# Ion dose from the integrated pulse charge when secondary electrons are emitted

I want the number of ions implanted per unit area during one plasma-doping pulse, using the charge that flows through the target lead. The lead current contains three things: ion charge arriving, secondary-electron charge leaving, and a displacement part from the changing sheath field. I start from charge conservation, so that each part enters with its sign.

## Conventions and premises

The target is a silicon wafer together with its photoresist coating. Its front face has area $A$ and looks at the plasma. I enclose the whole target in a closed surface $S$ whose front part lies in the sheath, just outside the resist.

- $e>0$ is the elementary charge.
- $I(t)$ is the conventional current in the lead, positive when positive charge leaves the target towards the supply.
- $E_s(t)$ is the field component at the front part of $S$ that points into the target. It is positive when the target is negative with respect to the plasma.
- $\Gamma(t)$ is the ion flux into the target, in ions per area and time.
- $\gamma(t)$ is the number of secondary electrons emitted per arriving ion.
- $\Gamma_p(t)$ is the flux of plasma electrons into the target.

All of $E_s,\Gamma,\gamma,\Gamma_p$ may also vary over the face. The integration window runs from $t_1$ to $t_2$.

My premises are these:

1. Every arriving ion carries charge $+e$, gives that charge to the target and stays in it. The arriving ions are then the implanted ions.
2. Every secondary electron is released by ion impact, at the moment of impact, and leaves through $S$ without returning.
3. Ions, secondary electrons and plasma electrons are the only charged particles that cross the front part of $S$.
4. The other faces are shielded: no particle current and no electric flux passes through them. The lead contributes $I$ and no electric flux.
5. No plasma electron reaches the target within the window.
6. The face average of $E_s$ is the same at $t_1$ and $t_2$.

I keep premises 5 and 6 out of the algebra at first, to see which term each of them removes.

## Charge balance at one instant

Let $q(t)$ be the total charge inside $S$. The outward normal component of the field on the front is $-E_s$, so Gauss's law gives

$$q=-\varepsilon_0\int_A E_s\,dA .$$

The vacuum permittivity appears here because the front part of $S$ lies outside the resist. The resist's permittivity does not enter, and neither does the way charge is shared between resist and silicon.

Now I count what changes $q$. Ions add $e\Gamma$ per area and time. An electron that leaves takes $-e$ with it, so emission adds $+e\gamma\Gamma$. Plasma electrons add $-e\Gamma_p$. The lead removes $I$. Charge conservation therefore reads

$$\frac{dq}{dt}=\int_A\left[e(1+\gamma)\Gamma-e\Gamma_p\right]dA-I .$$

I insert Gauss's law on the left and solve for the current:

$$I=\int_A\left[e(1+\gamma)\Gamma-e\Gamma_p+\varepsilon_0\frac{\partial E_s}{\partial t}\right]dA .$$

The ion and secondary-electron parts have the same sign. The displacement part is positive while the field grows and negative while it falls.

## Integration over the window

I define the face-averaged doses of ions and of plasma electrons,

$$N=\frac1A\int_{t_1}^{t_2}\!\!\int_A\Gamma\,dA\,dt,\qquad
M=\frac1A\int_{t_1}^{t_2}\!\!\int_A\Gamma_p\,dA\,dt,$$

and the pulse charge $Q=\int_{t_1}^{t_2}I\,dt$. The number of secondary electrons emitted in the window is the integral of $\gamma\Gamma$. I write it as $gAN$, which fixes

$$g=\frac{\displaystyle\int_{t_1}^{t_2}\!\!\int_A\gamma\,\Gamma\,dA\,dt}{\displaystyle\int_{t_1}^{t_2}\!\!\int_A\Gamma\,dA\,dt}.$$

So $g$ is total electrons divided by total ions. Each ion has equal weight, whenever and wherever it lands.

The displacement part is a total time derivative, and its integral depends on the end values alone:

$$\int_{t_1}^{t_2}\!\!\int_A\varepsilon_0\frac{\partial E_s}{\partial t}\,dA\,dt=\varepsilon_0A\,\Delta E,\qquad
\Delta E=\frac1A\int_A\left[E_s(t_2)-E_s(t_1)\right]dA .$$

Collecting the terms gives

$$Q=eA(1+g)N-eAM+\varepsilon_0A\,\Delta E .$$

Premise 5 sets $M=0$ and premise 6 sets $\Delta E=0$. What remains is

$$\boxed{N=\frac{Q}{eA\,(1+g)}}$$

No shape of the pulse was used. If the flux varies over the face, $N$ is the face-averaged dose.

## Which average is $g$?

I take a uniform face here, so that time is the one remaining variable. Let an overbar be the time mean over the window. Then $g=\overline{\gamma\Gamma}/\overline{\Gamma}$. Expanding the product of deviations,

$$\overline{(\gamma-\bar\gamma)(\Gamma-\bar\Gamma)}=\overline{\gamma\Gamma}-\bar\gamma\,\bar\Gamma ,$$

and dividing by $\bar\Gamma$, I find

$$g-\bar\gamma=\frac{\overline{(\gamma-\bar\gamma)(\Gamma-\bar\Gamma)}}{\bar\Gamma}.$$

The time mean equals $g$ when yield and flux are uncorrelated in time, and a constant yield is one such case. If the yield is high when the flux is high, then $\bar\gamma<g$.

There is a second tempting weight, the recorded charge. With $M=0$ and the displacement part subtracted from the current, the charge in a short interval is proportional to $(1+\gamma)\Gamma\,dt$. Let $\langle\cdot\rangle$ be the mean over ions, so that $\langle\gamma\rangle=g$. The charge-weighted yield is

$$\gamma_Q=\frac{\langle\gamma(1+\gamma)\rangle}{\langle1+\gamma\rangle}=\frac{g+\langle\gamma^2\rangle}{1+g}.$$

Subtracting $g$ leaves

$$\gamma_Q-g=\frac{\langle\gamma^2\rangle-g^2}{1+g}\ge0 ,$$

because the numerator is the variance of the yield over the ions. Charge weighting counts an ion more heavily if it released more electrons, and so it overstates $g$ whenever the yield varies.

For a fixed $Q$, putting some other value $h$ in place of $g$ returns the dose

$$N_h=N\,\frac{1+g}{1+h}.$$

An average that is too low gives a dose that is too high, and the reverse.

## A pulse that I can integrate by hand

I use $x=t/T$ with $0\le x\le1$, where $T=t_2-t_1$ and $t$ is counted from $t_1$. As a model pulse I assume

$$\Gamma=\Gamma_0\sin^2\pi x,\qquad \gamma=\gamma_0\sin\pi x,\qquad E_s=E_b+E_p\sin^2\pi x .$$

Here $E_b>0$ is the field at both ends of the window and $E_p$ is the rise at its middle. The three integrals I need are

$$\int_0^1\sin\pi x\,dx=\frac2\pi,\qquad \int_0^1\sin^2\pi x\,dx=\frac12,\qquad \int_0^1\sin^3\pi x\,dx=\frac4{3\pi}.$$

They give

$$N=\frac{\Gamma_0T}{2},\qquad g=\frac{4\gamma_0/(3\pi)}{1/2}=\frac{8\gamma_0}{3\pi},\qquad \bar\gamma=\frac{2\gamma_0}{\pi}.$$

The ratio $g/\bar\gamma$ is $4/3$. The yield peaks together with the flux, so the time mean is the smaller one, as the correlation formula requires.

If I close the window at $x=1/2$ instead, half the ions have arrived. By the symmetry of the pulse, half the emitted electrons have left as well. The field has risen by $E_p$, and the charge read so far is

$$Q_{1/2}=\frac12eA(1+g)N+\varepsilon_0AE_p .$$

The second term is the displacement charge that the falling half of the pulse takes back.

## What the resist does to the window

The balance above holds whether or not the resist conducts. The choice of window does depend on it.

Suppose that the resist passes no charge and that the pulses repeat periodically. The charge on the silicon can then change through the lead alone, and it returns to its old value after one full period. Over a full period the lead charge is therefore $Q=0$. The field also returns, so the general balance reduces to $M=(1+g)N$: plasma electrons arriving between pulses cancel the ion and secondary-electron charge. A full-period integral contains no dose information in this case. The window has to close before those electrons arrive, which is what premise 5 demands.

Within such a window the charge $Q$ stays on the resist. I take it to lie uniformly on the outer face of a film of thickness $d$ and relative permittivity $\varepsilon_r$. The field outside has returned to its initial value, so by Gauss's law the displacement field in the film has changed by $Q/A$, directed towards the silicon. The outer face has become more positive with respect to the silicon by

$$U_f=\frac{Q\,d}{\varepsilon_0\varepsilon_rA}.$$

If the sheath voltage and the plasma potential are the same at $t_1$ and $t_2$, the outer face is back at its initial potential, and the silicon sits lower than at the start by $U_f$. The window therefore closes on equal sheath field, while the silicon bias is still more negative than it was at $t_1$.

## Numerical illustration: PH$_2^+$ on resist-coated silicon

I treat a model wafer of diameter 300 mm, fully covered by a blocking resist film. All ions are assumed to be PH$_2^+$. The sheath voltage peaks at 3000 V in the middle of the window, where I assume a yield $\gamma_0=$ 1. Flux and yield follow the assumed sine shapes above. The window lasts 5 × 10⁻⁵ s, and the charge read in it is $Q=$ 3 × 10⁻⁵ C. A standby bias is assumed to hold plasma electrons back until the window closes.

**Dose.** The area is $A=$ 707 cm², and the ion-averaged yield is $g=8\gamma_0/(3\pi)=$ 0.849. The boxed formula gives

$N=$ 1.43 × 10¹¹ ions/cm² per pulse.

Each ion carries one phosphorus atom and two hydrogen atoms. The phosphorus dose is therefore $N$, and the hydrogen dose is $2N=$ 2.87 × 10¹¹ atoms/cm². If the plasma electrons restore the initial resist charge between windows, identical pulses add. After 5000 pulses the phosphorus dose collected in the windows is 7.16 × 10¹⁴ atoms/cm².

**Other choices of yield.** The same charge reading gives these doses:

| Yield put into the formula | Value | Dose per pulse (ions/cm²) | Dose divided by $N$ |
|---|---|---|---|
| ion average $g$ | 0.849 | 1.43 × 10¹¹ | 1 |
| time average $\bar\gamma$ | 0.637 | 1.62 × 10¹¹ | 1.13 |
| peak yield $\gamma_0$ | 1 | 1.32 × 10¹¹ | 0.924 |
| no secondary electrons | 0 | 2.65 × 10¹¹ | 1.85 |

The time average overstates the dose, and the peak yield understates it.

How much does the choice of yield matter when the peak yield $\gamma_0$ is different? The plot shows the dose inferred with each choice against $\gamma_0$, for the same sine shapes, a fixed charge $Q=$ 3 × 10⁻⁵ C and a wafer diameter of 300 mm. All four doses agree at $\gamma_0=0$; as $\gamma_0$ grows, the correct dose from $g$ falls between those from the time average and the peak yield, while the dose without secondary electrons stays constant and is increasingly too high.

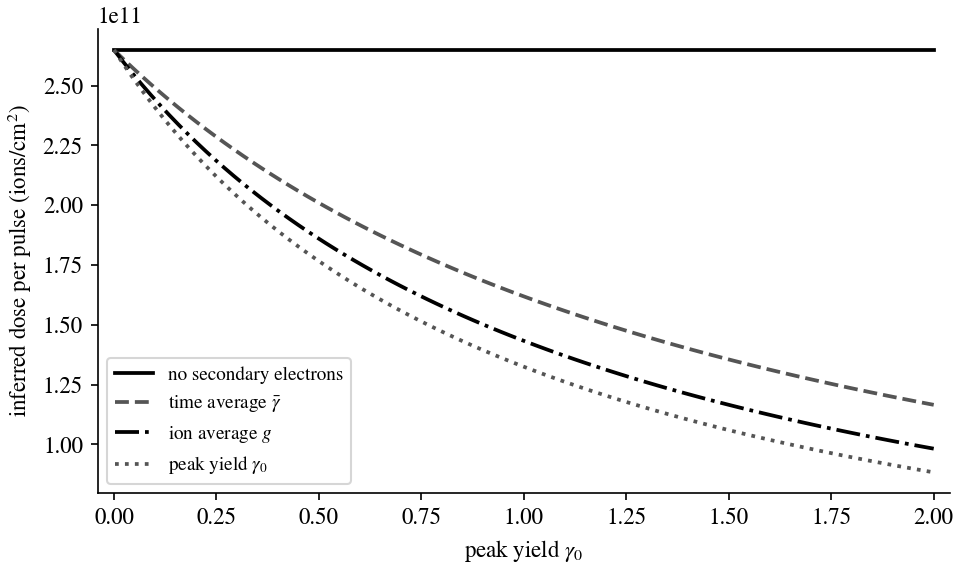

**Displacement charge at mid-pulse.** To size this term I apply Child's law at the peak. Its conditions are a planar, collisionless, quasi-steady sheath, ions entering at negligible speed, and no electron space charge; I assume them here. With ion mass $m=$ 32.99 amu, peak voltage $V_0$ and $\Gamma_0=2N/T$, the law

$$e\Gamma_0=\frac49\,\varepsilon_0\sqrt{\frac{2e}{m}}\,\frac{V_0^{3/2}}{s^2}$$

gives a sheath thickness $s=$ 1.31 cm. The potential drop grows as the $4/3$ power of the distance from the sheath edge, so the field at the target is $4V_0/(3s)=$ 3.07 × 10⁵ V/m. Since $E_b>0$, the rise $E_p$ is smaller than this. A window closed at the peak would thus contain a displacement charge below 1.28 percent of the particle charge collected up to then. Over the full window it integrates to zero.

**Resist potential.** For an assumed film thickness of 1000 nm and an assumed relative permittivity of 3, the charge left on the resist raises its outer face by $U_f=$ 16.0 V with respect to the silicon. The window closes with the silicon biased lower than at its start by this amount, and the implanted dose is the $N$ found above.